A thin insulating film, modelled with constants close to those of SiO₂ and held at 1.1 V, leaks in two ways that matter here: electrons tunnel through it (current $A$), or heat frees them from traps inside it (current $B$). Two remedies compete. Removing 99% of the traps leaves $A + B/100$. Adding 0.5 nm of thickness leaves $aA + bB$, with $a$ and $b$ both below 1. The thicker film leaks less as long as $aA + bB < A + B/100$, that is, if $b > 1/100$,

$$\frac{B}{A} < \frac{1-a}{b-1/100}.$$

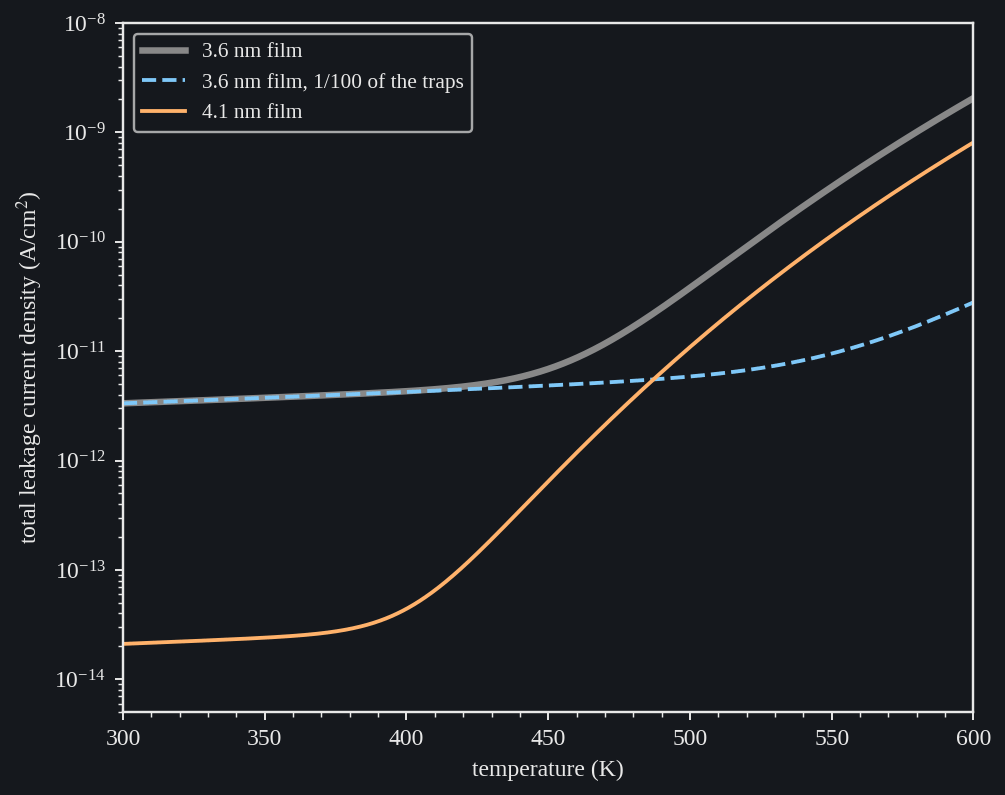

The two solid curves supply the factors. At the left edge, where tunnelling rules, they give $a \approx 1/160$. At 550 K, where traps rule, they give $b \approx 1/3$; it drifts only slowly with temperature. The limit is therefore $B/A \approx 3$.

Now the test. At the changeover the untreated film should carry $A + B \approx 4A$, and the cleaned one barely more than $A$. Find where the dashed and orange curves cross, then go straight up to the grey one: the current rises from about $5.5\times10^{-12}$ to $2.2\times10^{-11}$ A/cm², a factor of 4.

The temperature below that crossing is the one to design by: for cooler service, thicken the film; for hotter, clean it.

Timing: the calculation behind this took 0.08 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
